Student: I am told that the Kondo necklace orders below a critical exchange and has a triplet gap above it. Before I accept a formula for either, I want the Hamiltonian with every factor fixed.

Lecturer: Take a chain, a square lattice or a simple cubic lattice, of dimension d, with z = 2d nearest neighbours, unit spacing and N sites. The boundaries are periodic, with an even number of sites, at least four, along each axis. Site j carries two spins ½: a local moment Sⱼ and a spin τⱼ that represents the conduction electron. The necklace is defined by

H = W Σ⟨jl⟩ (τⱼˣτₗˣ + τⱼʸτₗʸ) + J Σⱼ Sⱼ·τⱼ.   (1)

Both couplings are positive, each nearest-neighbour bond ⟨jl⟩ is counted once, and every spin component has eigenvalues ±½. The temperature is zero, and ħ = 1, so frequencies are energies.

Student: Would the transition move if I used Pauli matrices?

Lecturer: Replacing both spins by Pauli matrices multiplies H by 4. That multiplies every energy by 4 and leaves the critical ratio J/W unchanged. Counting each bond twice would replace W by 2W. We keep the conventions of (1).

Begin with one site at W = 0. Since S·τ = ½(S + τ)² − 3/4, there is a singlet at energy −3J/4 and a triplet at J/4, separated by J. With the first arrow for τ, the singlet is |s⟩ = (|↑↓⟩ − |↓↑⟩)/√2. Define three more states by

|t_a⟩ = 2τᵃ|s⟩,   a = x, y, z.   (2)

Student: You have named them as triplets without showing that they are.

Lecturer: Use (τᵃ)² = 1/4, the relation τˣτʸ = −τʸτˣ = (i/2)τᶻ with its cyclic partners, and ⟨s|τᵃ|s⟩ = 0. The last gives ⟨s|t_a⟩ = 0, and together they give ⟨t_a|t_b⟩ = 4⟨s|τᵃτᵇ|s⟩ = δ_ab. Three orthonormal states orthogonal to the singlet span the triplet. The same algebra gives

τˣ|s⟩ = ½|t_x⟩,   τˣ|t_x⟩ = ½|s⟩,
τˣ|t_y⟩ = (i/2)|t_z⟩,   τˣ|t_z⟩ = −(i/2)|t_y⟩.   (3)

Student: A singlet has no spin. How can it have a susceptibility and become magnetic?

Lecturer: A field acting equally on both spins couples to S + τ, which annihilates the singlet. In (1), however, the neighbours couple to τ and not to S, and by (3) τ mixes the singlet with the triplet. The local problem we need, with a field h measured in energy units, is

H_loc = J S·τ − hτˣ.   (4)

By (3) it splits into two blocks of size two. The block of |s⟩ and |t_x⟩ has diagonal elements −3J/4 and J/4 and off-diagonal elements −h/2, so its eigenvalues are −J/4 ± ½√(J² + h²). The block of |t_y⟩ and |t_z⟩ has eigenvalues J/4 ± h/2. Because √(J² + h²) exceeds |h|, the lowest of the four is

e(h) = −J/4 − ½√(J² + h²).   (5)

This level is nondegenerate, and the Hellmann–Feynman theorem gives its moment m = ⟨τˣ⟩ = −de/dh. The moment and its slope χ₀ at h = 0 are

m = h/[2√(J² + h²)],   χ₀ = 1/(2J).   (6)

Second-order perturbation theory shows where the factor comes from: χ₀ = 2|⟨t_x|τˣ|s⟩|²/J, and the matrix element is ½.

Student: Now couple the sites.

Lecturer: Divide the lattice into two sublattices, with ηⱼ = +1 on one and ηⱼ = −1 on the other, so that every bond joins opposite signs. Equivalently, ηⱼ = exp(iQ·rⱼ), where rⱼ is the position of the site and Q = (π, …, π). Suppose that ⟨τⱼˣ⟩ = ηⱼm. Replacing the neighbours of site j by their averages gives the term −zWηⱼmτⱼˣ, which is a field ηⱼh with h = zWm. For small m, equation (6) returns the moment χ₀zWm. A small staggered moment therefore reproduces itself when zWχ₀ = 1, that is, when J equals

J_c = zW/2.   (7)

For the chain this is J_c = W, and for the simple cubic lattice it is J_c = 3W.

Student: That does not convince me. You chose one pattern and made it infinitesimal. Another pattern could win, or a finite moment could appear with a jump at some larger J.

Lecturer: Then we state the mean-field premise in a form that settles both questions. We minimise ⟨H⟩ over all products of normalised single-site states. Each site may be in any state of its four-dimensional space, so S and τ may be entangled on a site, while different sites are uncorrelated. Let Mⱼ be the planar vector (⟨τⱼˣ⟩, ⟨τⱼʸ⟩) and mⱼ its length, which lies between 0 and ½. In a product state the energy is

E = Σⱼ J⟨Sⱼ·τⱼ⟩ + W Σ⟨jl⟩ Mⱼ·Mₗ.   (8)

I shall bound both sums from below. From |Mⱼ + Mₗ|² ≥ 0 we have Mⱼ·Mₗ ≥ −(mⱼ² + mₗ²)/2. Each site belongs to z bonds, so

W Σ⟨jl⟩ Mⱼ·Mₗ ≥ −(zW/2) Σⱼ mⱼ².   (9)

Equality requires Mₗ = −Mⱼ on every bond.

Student: And the first sum? The moment does not determine the state of a site.

Lecturer: It does determine a lowest possible exchange energy. Since S·τ is invariant under joint rotations of the two spins, (5) holds for a field in any direction. Point the field along the moment, whose length is m. The variational principle gives J⟨S·τ⟩ − hm ≥ e(h) for every h ≥ 0. The strongest of these bounds has h = 2mJ/√(1 − 4m²), where the derivative of e(h) + hm vanishes. There √(J² + h²) = J/√(1 − 4m²), and substitution gives

J⟨S·τ⟩ ≥ −J/4 − (J/2)√(1 − 4m²).   (10)

The case m = ½ follows in the limit h → ∞. Adding (9) and (10), we obtain E ≥ Σⱼ ε(mⱼ), with

ε(m) = −J/4 − (J/2)√(1 − 4m²) − (zW/2)m².   (11)

Student: A lower bound does not give the minimum unless some state reaches it.

Lecturer: This product reaches it:

|ψⱼ⟩ = cos θ |s⟩ + ηⱼ sin θ |t_x⟩,   0 ≤ θ ≤ π/4.   (12)

By (3) its moment is ⟨τⱼˣ⟩ = ηⱼm with m = ½ sin 2θ, and ⟨τⱼʸ⟩ = 0, so (9) is an equality. Its exchange energy per site is −3J/4 + J sin²θ = −J/4 − (J/2) cos 2θ. Since cos 2θ = √(1 − 4m²), equation (10) is an equality too. The lowest energy per site among all product states is thus the minimum of ε(m).

To find it, put u = cos 2θ, which runs from 0 to 1. With m² = (1 − u²)/4 and zW = 2J_c, completing the square gives

ε = −J/4 − J_c/4 − J²/(4J_c) + (J_c/4)(u − J/J_c)².   (13)

For J ≥ J_c the minimum on the allowed interval is at u = 1. This is the product of singlets, with m = 0 and ε = −3J/4. For J < J_c the minimum is at u = J/J_c, where

m = ½√(1 − J²/J_c²),   ε = −3J/4 − (J_c − J)²/(4J_c).   (14)

The moment grows continuously from zero as J falls below J_c, so there is no jump. The equality condition in (9) forces the staggered pattern, so no other pattern wins. The order is antiferromagnetic, with ordering vector Q.

Student: You have singled out the x axis, and you have said nothing about the local moments.

Lecturer: Equation (1) is invariant under a common rotation of all spins about the z axis, so every direction in the plane gives the same energy. As for the local moments, (S + τ)|s⟩ = 0 implies Sˣ|s⟩ = −½|t_x⟩. Applying Sˣ once more gives Sˣ|t_x⟩ = −½|s⟩. Hence ⟨Sⱼˣ⟩ = −ηⱼm in the state (12): the local moments order with the same amplitude, opposite to the τ spin on their own site.

Student: And where has the susceptibility gone in this argument?

Lecturer: It is in the curvature of ε. Expanding (11) gives

ε(m) = −3J/4 + (J − zW/2)m² + Jm⁴ + O(m⁶).   (15)

The term Jm² equals m²/(2χ₀), the cost of polarising a singlet. The term −(zW/2)m² is the gain from the z/2 bonds per site. They balance at zWχ₀ = 1, which is (7) again.

Student: Then I have a problem with the gap. For J > J_c the mean field vanishes, so each site has its triplet at J. That gap does not know about W, and it does not close at J_c.

Lecturer: You held the mean field fixed while exciting a site. An oscillating moment on one site produces an oscillating field on its neighbours, and to include this we need a dynamical premise. Let the state remain a product, and let each factor evolve under J Sⱼ·τⱼ − Σ_a hⱼᵃτⱼᵃ, with fields given by the instantaneous averages:

hⱼᵃ = fⱼᵃ − W Σₗ ⟨τₗᵃ⟩ for a = x, y,   hⱼᶻ = fⱼᶻ.   (16)

Here l runs over the neighbours of j, and f is a weak external probe that couples to τ. The random phase approximation, or RPA, is this time-dependent mean-field theory linearised about the static solution.

For J > J_c write the state of site j as exp(3iJt/4)(|s⟩ + Σ_a cⱼᵃ|t_a⟩), with the amplitudes c and the fields h both of first order. Products of h and c are of second order and drop out of the linearised equations. The amplitude of |s⟩ is unchanged at first order because ⟨s|τᵃ|s⟩ = 0. Projecting the Schrödinger equation on |t_a⟩ and using (2) gives

i dcⱼᵃ/dt = Jcⱼᵃ − hⱼᵃ/2,   ⟨τⱼᵃ⟩ = Re cⱼᵃ.   (17)

The three polarisations do not mix. Take a = x, drop that label, and write cⱼ = μⱼ + ipⱼ with real μⱼ and pⱼ, so that μⱼ is the moment. The imaginary and real parts of (17) are dμⱼ/dt = Jpⱼ and dpⱼ/dt = −Jμⱼ + hⱼ/2. Eliminating pⱼ leaves

d²μⱼ/dt² + J²μⱼ = (J/2)hⱼ.   (18)

Each site is a driven oscillator of frequency J. For a field proportional to exp(−iωt), with the real part understood, its response is

χ₀(ω) = (J/2)/(J² − ω²).   (19)

At ω = 0 this is the 1/(2J) of (6).

Student: But hⱼ contains the moments of the neighbours, so (19) is not yet the response to the probe.

Lecturer: A plane wave solves the coupled equations. Take the probe and the moments proportional to exp(iq·rⱼ − iωt), with amplitudes f and μ. The sum over neighbours multiplies the wave by zγ(q), where

γ(q) = (cos q₁ + … + cos q_d)/d.

By (16) the field amplitude is h = f − zWγ(q)μ. Insert this in μ = χ₀(ω)h and solve for the ratio χ = μ/f:

χ(q, ω) = χ₀(ω)/[1 + zWγ(q)χ₀(ω)] = (J/2)/[J² + JJ_cγ(q) − ω²].   (20)

At a pole the moments oscillate without a probe. The poles are the RPA excitation energies,

ω(q) = √(J[J + (zW/2)γ(q)]).   (21)

The function γ has its minimum, −1, where every cosine equals −1, which is at q = Q. The gap therefore lies at the ordering vector and is

Δ = ω(Q) = √(J(J − zW/2)),   J ≥ zW/2.   (22)

It vanishes at the J_c of the variational calculation, and Δ/√(J − J_c) tends to √J_c as J approaches J_c from above.

Student: Is that agreement a coincidence? One calculation compared energies and the other solved an equation of motion.

Lecturer: Both involve the same restoring force. A static staggered probe adds −fm to (15), and minimising gives m = f/[2(J − J_c)] to first order in f. Equation (20) gives the same response:

χ(Q, 0) = J/(2Δ²) = 1/[2(J − J_c)].   (23)

So the curvature of the energy, the inverse staggered susceptibility and the squared gap vanish together.

We can also expand about Q. With q = Q + k, the cosines give γ = −1 + k²/z + O(k⁴), and hence

ω² = Δ² + (JW/2)k² + O(k⁴).   (24)

Since 1/χ(q, 0) = 2ω(q)²/J, the inverse static susceptibility to order k² is 2(J − J_c)(1 + ξ²k²). This defines a correlation length ξ = √(W/[2(J − J_c)]), which diverges at the transition. At J = J_c the dispersion is linear for small k, with velocity √(J_cW/2) = W√z/2.

Student: You call Δ the triplet gap, yet (1) has no coupling between the z components of neighbouring τ spins. Can all three states soften?

Lecturer: Two of them do. The y polarisation obeys the same equations as the x polarisation, so (21) is doubly degenerate. The combinations (|t_x⟩ ± i|t_y⟩)/√2 carry spin ±1 along z. For the z polarisation, (16) contains no field from the neighbours, so its RPA energy stays at J for every q. Because Δ < J, the triplet gap is the bottom of the doubly degenerate branch.

Student: I still distrust the square root. Suppose I treat W as a perturbation and put in a single triplet |t_x⟩. By (3) a bond exchanges it with a neighbouring singlet, with amplitude W × ½ × ½ = W/4. That gives a band

ω₁(q) = J + (zW/4)γ(q),   (25)

whose bottom reaches zero at J = zW/4. That is half of your critical coupling.

Lecturer: Your band is the correct first order in W, and expanding (21) to first order reproduces it. But the same bond also turns two neighbouring singlets into two triplets |t_x⟩, with the same amplitude W/4. That process changes the number of triplets, so it is absent from first-order degenerate perturbation theory. To see it in the RPA, remove the probe and write μₗ = (cₗ + cₗ*)/2 in (16) and (17):

i dcⱼ/dt = Jcⱼ + (W/4) Σₗ (cₗ + cₗ*).   (26)

The term with cₗ is your hopping. The term with the complex conjugate cₗ* is the creation and annihilation of pairs. For a plane wave, (26) and its conjugate couple the Fourier amplitudes of c and c* through a matrix with rows (A, B) and (−B, −A), where

A = J + (zW/4)γ(q),   B = (zW/4)γ(q).

Its eigenvalues satisfy ω² = A² − B² = (A − B)(A + B). Here A − B = J and A + B = J + (zW/2)γ(q), so we recover (21). Your band results from setting B = 0. At Q the pair term contributes as much to A + B as the hopping does, and this accounts for the factor of two in the critical coupling.

Student: Below J_c your gap becomes imaginary. What does that mean?

Lecturer: With ω(Q)² negative, a small staggered moment on the singlet product can grow as exp(κt), with κ = √(J(J_c − J)). The singlet product is unstable, and we must linearise about the minimum (14) instead.

There the static field has magnitude h = zWm = √(J_c² − J²), so the two levels in the block of |s⟩ and |t_x⟩ are separated by √(J² + h²) = J_c. The lower one is (12). The upper one is −ηⱼ sin θ |s⟩ + cos θ |t_x⟩, and the matrix element of τˣ between them is ½ cos 2θ = u/2 on both sublattices. A disturbance along x keeps each site within this block, where ⟨τʸ⟩ = 0.

Now repeat the steps from (17) to (21), with the level spacing J replaced by J_c and the matrix element ½ replaced by u/2. The diagonal element of the disturbance in the lower state changes just the overall phase at first order. The local response becomes (J_c u²/2)/(J_c² − ω²), and with u = J/J_c the mode polarised along the ordered moment has

ω_L(q)² = J_c² + J²γ(q),   ω_L(Q) = √(J_c² − J²).   (27)

This frequency is real throughout the ordered phase and goes to zero at J_c.

Student: Have you then proved that the ground state of (1) changes at J = zW/2?

Lecturer: No. The pair amplitude W/4 shows that the singlet product is not an eigenstate of (1) for W > 0. By the variational principle, the minimum of ε is an upper bound on the ground-state energy per site. Equations (7) and (14) hold for the best product state at zero temperature, with positive J and W and nearest-neighbour bonds on the lattices we specified. Equations (21), (22) and (27) hold under the further premise of linearised time-dependent mean fields.

Student: Then show me what those premises give on the simple cubic lattice.

Lecturer: There z = 6. Take a model with an assumed coupling W = 2 meV. Equation (7) puts its transition at J_c = 6 meV.

For an assumed exchange J = 7 meV the model is in the singlet phase. Its local susceptibility is χ₀ = 0.0714 meV⁻¹. By (23) its staggered susceptibility is 0.500 meV⁻¹, larger by a factor of 7. The degenerate branch (21) and your first-order band (25) take these values:

q = (0, 0, 0), γ = 1: ω = 9.54 meV, ω₁ = 10 meV
q = (π, 0, 0), γ = 1/3: ω = 7.94 meV, ω₁ = 8 meV
q = (π, π, 0), γ = −1/3: ω = 5.92 meV, ω₁ = 6 meV
q = (π, π, π), γ = −1: ω = 2.65 meV, ω₁ = 4 meV

The triplet gap is Δ = 2.65 meV. Hopping lowers the isolated triplet energy from 7 meV to 4 meV, and the pair term lowers it by a further 1.35 meV. The z-polarised branch stays at 7 meV.

Where in the zone does the pair term matter most? The figure follows the branch (21) and your band (25) along the diagonal from the zone centre to Q, at W = 2 meV, for J = 7 meV and for J = J_c = 6 meV. They agree halfway, where γ = 0, and differ most at Q, where for J = J_c the RPA energy falls linearly to zero while your band still lies at 3 meV.

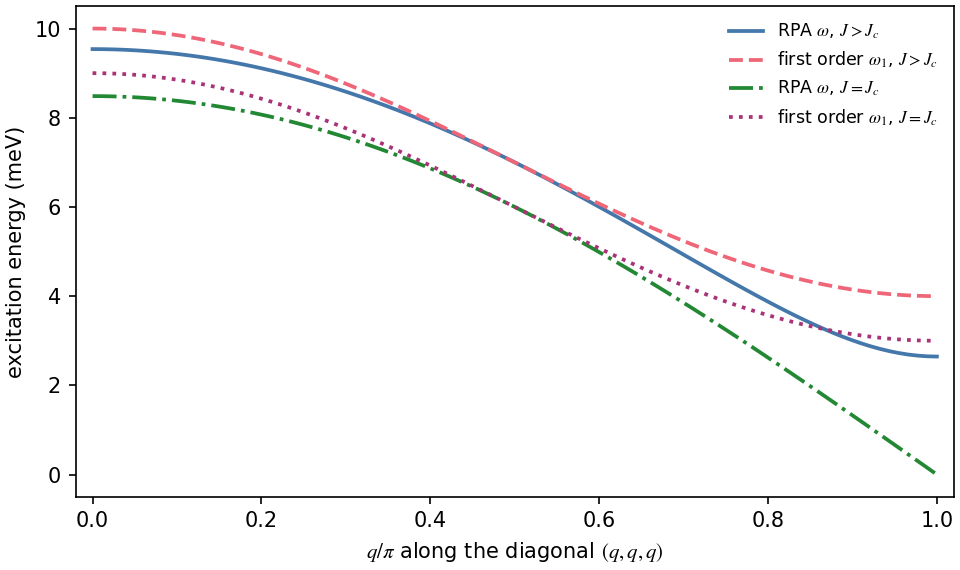

Now reduce the exchange to an assumed J = 5 meV at the same W. This is below J_c, so the model orders at Q = (π, π, π). By (14) its staggered moment is m = 0.276, compared with the saturation value ½, and its energy lies 0.0417 meV per site below that of the singlet product. By (27) the amplitude of that moment oscillates at Q with an energy of 3.32 meV.